Annealing out a bonded amorphous layer: E, v₀ and the minimum temperature from two measured thicknesses

Model and conventions

Two silicon crystals with the same surface orientation, twisted about their common normal, are joined by an amorphous silicon layer of thickness d. Temperatures T are absolute and k is Boltzmann's constant. The model has these premises:

• The anneal is isothermal and lasts a time t.
• One epitaxial front starts from each crystal at the beginning of the anneal.
• Both fronts consume amorphous thickness at the speed v = v₀ exp(−E/kT), with E > 0.
• No crystals nucleate inside the layer, and each front copies the orientation of its own crystal.
• The boundary formed where the fronts meet does not move afterwards.

While amorphous material remains, its thickness is r = d − 2vt. The fronts meet if 2vt ≥ d. Since v rises with T, and provided 2v₀t > d, this means

T ≥ Tmin = E / (k Λ), with Λ = ln(2v₀t/d).

The fronts meet at depth d/2. A twist that is not a symmetry of the crystal remains there as a grain boundary.

Problem

The following data were made for this exercise and rounded as measured data are. Two identical samples with d = 10 nm were each annealed for t = 60 s.

Sample 1: T₁ = 770 K, remaining thickness r₁ = 8.8 nm
Sample 2: T₂ = 800 K, remaining thickness r₂ = 4.5 nm

The values d, r₁ and r₂ have independent standard errors s = 0.1 nm, rounding included. The value of d and its error are common to both samples. The thermometer may also have a common offset θ, defined by true temperature = reading + θ, with |θ| up to 5 K. The time is taken as free of error.

Find E, v₀ and Tmin for the same annealing time, with their errors.

Solution

Step 1. Convert to consumed thickness. With xᵢ = d − rᵢ, the data give x₁ = 1.2 nm and x₂ = 5.5 nm. The model says

xᵢ = 2v₀t exp(−E/kTᵢ).

Step 2. Divide the two equations to eliminate v₀. Define B = 1/T₁ − 1/T₂ and L = ln(x₂/x₁). Then

E = kL/B = 2.69 eV.

Step 3. Put E back into the second equation:

v₀ = (x₂/2t) exp(E/kT₂) = 4.3 × 10⁶ m/s.

Step 4. Insert both into Tmin. With M = ln(d/x₂) and q = M/L,

1/Tmin = 1/T₂ − qB, so Tmin = 812.4 K.

The time has cancelled, because the test anneals and the planned anneal last equally long.

The plot below shows the remaining thickness r against the annealing temperature T for d = 10 nm and t = 60 s, calculated with the E and v₀ found above. The curve passes through both data points, as it must with two parameters fitted to two samples, and falls ever more steeply until it reaches zero at Tmin. Only a short extrapolation separates sample 2 from Tmin.

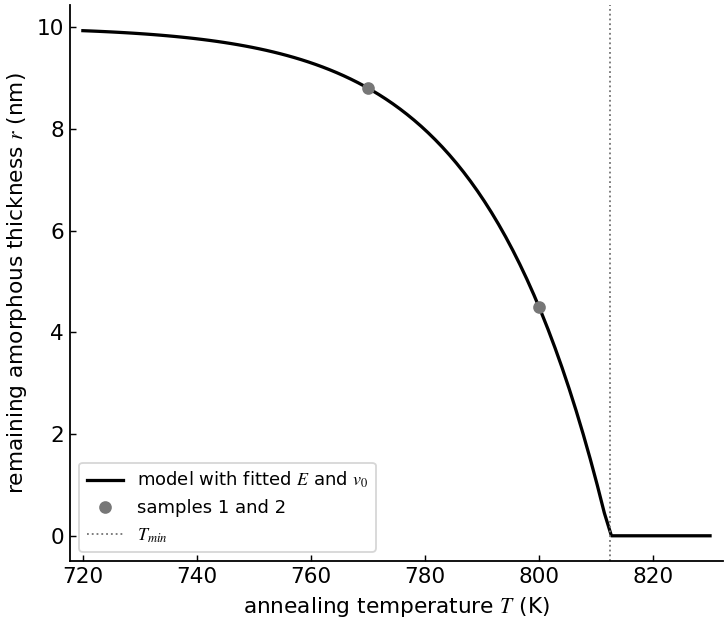

How the thickness errors carry through

Work to first order, with δxᵢ = δd − δrᵢ. Differentiating steps 2 and 3 gives

δE = (k/B)(δx₂/x₂ − δx₁/x₁)
δ ln v₀ = [T₂ δx₂/x₂ − T₁ δx₁/x₁] / (T₂ − T₁).

The error in d enters both x₁ and x₂, so collect its terms before squaring:

σ(E) = (ks/B) √[1/x₁² + 1/x₂² + (1/x₁ − 1/x₂)²] = 0.19 eV.

With a₁ = T₁/[(T₂ − T₁)x₁] and a₂ = T₂/[(T₂ − T₁)x₂],

σ(ln v₀) = s √[a₁² + a₂² + (a₁ − a₂)²] = 2.7.

One standard error in ln v₀ therefore multiplies or divides v₀ by 16.

For Tmin, differentiate step 4. With C = Tmin² B/L,

∂Tmin/∂r₁ = −Cq/x₁
∂Tmin/∂r₂ = C(1 + q)/x₂
∂Tmin/∂d = C[1/d − 1/x₂ + q(1/x₁ − 1/x₂)].

Adding the three contributions in quadrature gives σ(Tmin) = 0.95 K.

Keep the correlation

From Tmin = E/(kΛ),

δTmin/Tmin = δE/E − δ ln v₀/Λ + δd/(dΛ).

Treating these three terms as independent would give an error of 82 K, more than twenty times the value above. The errors of E and ln v₀ come from the same thicknesses and largely cancel in Tmin. Record the thickness data, or the full covariance, along with the two parameters.

How the thermometer offset carries through

Shifting both temperatures by θ gives, to first order,

δE = Eθ(1/T₁ + 1/T₂)
δ ln v₀ = Lθ/(T₂ − T₁)
δTmin = gθ, with g = Tmin²[(1 + q)/T₂² − q/T₁²].

For θ = 5 K the shifts are 0.034 eV in E, 0.25 in ln v₀ and 5.0 K in the true Tmin.

If the planned anneal uses the same thermometer, setting its reading to the calculated Tmin makes the true temperature Tmin + θ. The required true temperature is Tmin + gθ. The mismatch (1 − g)θ is smaller in size than σ(Tmin) here, so the offset matters less for this set point than the thickness errors do.

Answer

E = 2.69 ± 0.19 eV
ln(v₀ / (1 m/s)) = 15.3 ± 2.7
Tmin = 812.4 ± 0.95 K on the thermometer used

The ± values are standard errors from the thicknesses; the offset shifts are stated separately above.